# Boron through a screen oxide: what if the profiles are skewed?

Boron is implanted through a film of SiO$_2$ of thickness $t_1$ = 20 nm into silicon, and the total dose is $D$ = 10¹⁴ cm$^{-2}$. Depth $x$ runs inward from the oxide surface.

The two-layer model needs one bulk profile for each material. Its range $R_i$ is the mean depth and $s_i$ is the standard deviation, with $i=1$ for oxide and $i=2$ for silicon. Each bulk profile integrates to $D$ over the whole line, and the part of the oxide profile at $x<0$ is counted with the film.

| Assumed model parameter | Oxide | Silicon |
|---|---|---|
| Range $R_i$ (nm) | 25 | 28 |
| Standard deviation $s_i$ (nm) | 10 | 14 |
| Skewness $\gamma_i$, used from step 2 on | −0.2 | −0.5 |

All numerical results below belong to this model.

## Step 1. Find the assumption

Behind the interface, the model uses the bulk silicon profile with a shifted argument:

$$N(x)=N_2(x-t_1+t_e),\qquad x>t_1 .$$

The equivalent thickness $t_e$ is the silicon thickness that would stop the same dose as the film. Let $F_i(z)$ be the fraction of bulk profile $i$ that lies before the depth $R_i+s_iz$. Dose matching then reads

$$F_2(z_2)=F_1(z_1),\qquad z_1=\frac{t_1-R_1}{s_1},\qquad z_2=\frac{t_e-R_2}{s_2}.$$

**Pause and predict.** Both profiles are Gaussian. What does that do to $F_1$ and $F_2$?

It makes them the same strictly increasing function $\Phi$, the normal distribution function. Hence $z_2=z_1$, and

$$t_e^{(0)}=R_2+(t_1-R_1)\frac{s_2}{s_1}.$$

This is where the shape assumption enters. The step uses $F_1=F_2$, so the same $t_e$ follows for any common standardised shape whose distribution function is strictly increasing.

Range scaling would give $t_1R_2/R_1$ instead. The difference is

$$t_e^{(0)}-\frac{t_1R_2}{R_1}=(t_1-R_1)\left(\frac{s_2}{s_1}-\frac{R_2}{R_1}\right),$$

which vanishes if and only if $t_1=R_1$ or $s_1/R_1=s_2/R_2$.

Here $z_1$ = −0.500. Dose matching gives $t_e^{(0)}$ = 21.00 nm, and range scaling gives 22.40 nm.

## Step 2. Let the profiles lean

Now drop the assumption of zero skewness. The skewness $\gamma_i$ is the third central moment divided by $s_i^3$. Take standardised profiles that, to first order in $\gamma_i$ at fixed $z$, have the form

$$f_i(z)=\varphi(z)\left[1+\frac{\gamma_i}{6}(z^3-3z)\right],\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}} .$$

The added term leaves the area, mean and variance unchanged and gives the third moment $\gamma_i$. For $\gamma_i\neq0$ the bracket turns negative far out in one tail, so the formula is read as an expansion at fixed $z$.

**Pause and predict.** What does the cubic term add to the fraction $F_i$?

Since $\frac{d}{dz}\left[(z^2-1)\varphi\right]=-(z^3-3z)\varphi$, integration from $-\infty$ gives

$$F_i(z)=\Phi(z)-\frac{\gamma_i}{6}(z^2-1)\varphi(z).$$

## Step 3. Match the doses again

Write $z_2=z_1+\delta$, with $\delta$ of first order in the skewnesses. Then $\Phi(z_2)=\Phi(z_1)+\delta\,\varphi(z_1)$ to first order, and the matching condition becomes

$$\delta\,\varphi(z_1)-\frac{\gamma_2}{6}(z_1^2-1)\varphi(z_1)=-\frac{\gamma_1}{6}(z_1^2-1)\varphi(z_1).$$

**Pause and predict.** Will $t_e$ change if both materials have the same skewness?

Solve for $\delta$ and multiply by $s_2$:

$$\boxed{\,t_e=t_e^{(0)}+s_2\,\frac{\gamma_2-\gamma_1}{6}\,(z_1^2-1)\,}$$

Equal skewnesses cancel, in line with step 1. The first-order shift also vanishes when the interface lies one standard deviation from the oxide range, $z_1=\pm1$.

In the model, $\gamma_2<\gamma_1$ and $|z_1|<1$, so the shift is positive. It amounts to 0.525 nm and raises $t_e$ to 21.52 nm. Its size is smaller than the gap between dose matching and range scaling.

## Step 4. Correct the profile as well

The equivalent thickness says where the silicon profile is cut. Skewness also changes the profile being cut.

**Pause and predict.** Which changes the boron concentration just inside the silicon more: the shift of the cut or the change of shape?

Set $u=z_1+(x-t_1)/s_2$. The substrate profile is $N(x)=(D/s_2)\,f_2(u+\delta)$. Expanding to first order gives

$$N(x)=\frac{D}{s_2}\varphi(u)\left[1+\frac{\gamma_2}{6}(u^3-3u)-u\,\delta\right].$$

The first correction is the change of shape, and the second is the shift. At the interface $u=z_1$, and inserting $\delta$ gives their sum as a relative change:

$$r=-\frac{\gamma_2z_1}{3}+\frac{\gamma_1z_1(z_1^2-1)}{6}.$$

| Contribution at the silicon side of the interface | Relative change (%) |
|---|---|
| Change of shape | −11.5 |
| Shift of the cut | 1.88 |
| Sum $r$ | −9.58 |

The shape term is the larger in magnitude, and the two have opposite signs. The concentration goes from 2.51 × 10¹⁹ cm$^{-3}$ in the Gaussian model to 2.27 × 10¹⁹ cm$^{-3}$ with both first-order corrections.

## Step 5. Check the dose

**Pause and predict.** Which skewness decides how much boron reaches the silicon?

The substrate receives $D[1-F_1(z_1)]$, so its dose changes by

$$\Delta D_2=D\,\frac{\gamma_1}{6}(z_1^2-1)\varphi(z_1).$$

The oxide skewness $\gamma_1$ decides. Integrating the two profile corrections of step 4 over $u>z_1$ gives the same amount:

$$D\varphi(z_1)\left[\frac{\gamma_2}{6}(z_1^2-1)-\delta\right]=\Delta D_2 .$$

The terms in $\gamma_2$ cancel: silicon's skewness redistributes the substrate dose without changing it. In the model, $\Delta D_2$ is 0.880 % of $D$.

## Step 6. Test the first order at finite skewness

For a test with a non-negative density, let $G$ follow a gamma distribution with shape parameter $k_i=4/\gamma_i^2$ and unit scale. For negative $\gamma_i$, the variable

$$z=\frac{k_i-G}{\sqrt{k_i}}$$

has zero mean, unit variance and skewness $-2/\sqrt{k_i}=\gamma_i$. Keep the same ranges, standard deviations and skewnesses, and solve $F_2(z_2)=F_1(z_1)$ numerically without expanding.

| Quantity | First order | Gamma profiles |
|---|---|---|
| Shift of $t_e$ (nm) | 0.525 | 0.576 |
| Relative change at the interface (%) | −9.58 | −8.30 |

In both rows the two results differ by less than a fifth of the first-order correction.

Compared with the Gaussian profile in the silicon, both the first-order and the gamma profile start lower at the interface, rise higher around the maximum and fall lower in the deep tail. The concentration is plotted against depth from the interface inward, for $t_1$ = 20 nm, $D$ = 10¹⁴ cm$^{-2}$, $\gamma_1$ = −0.2 and $\gamma_2$ = −0.5, with the ranges and standard deviations of the model.

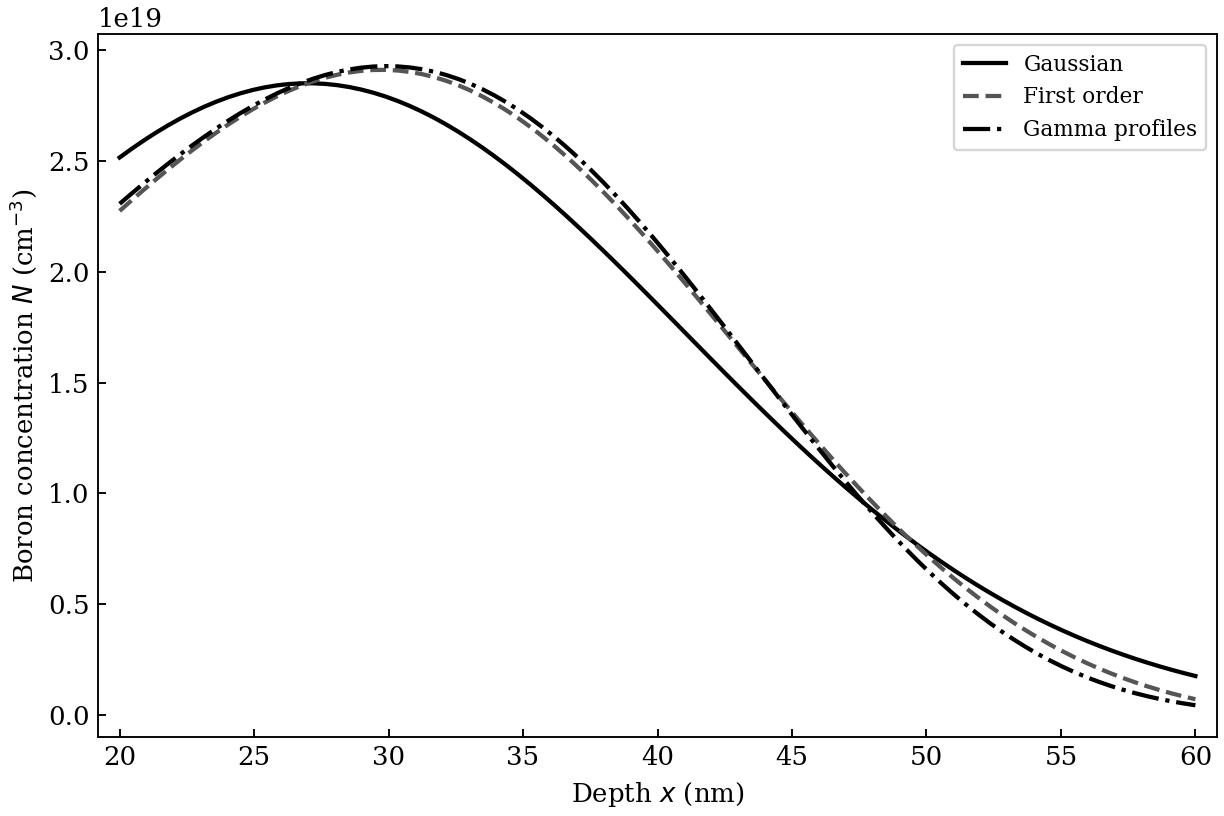

**Last question.** If $\gamma_1=\gamma_2=\gamma\neq0$, may you keep the whole Gaussian result?

You may keep its equivalent thickness, because $\delta=0$. The profile still needs the factor $1+\gamma(u^3-3u)/6$ to first order. A common shape is enough for the Gaussian formula for $t_e$; the Gaussian concentration profile also needs zero skewness at this order.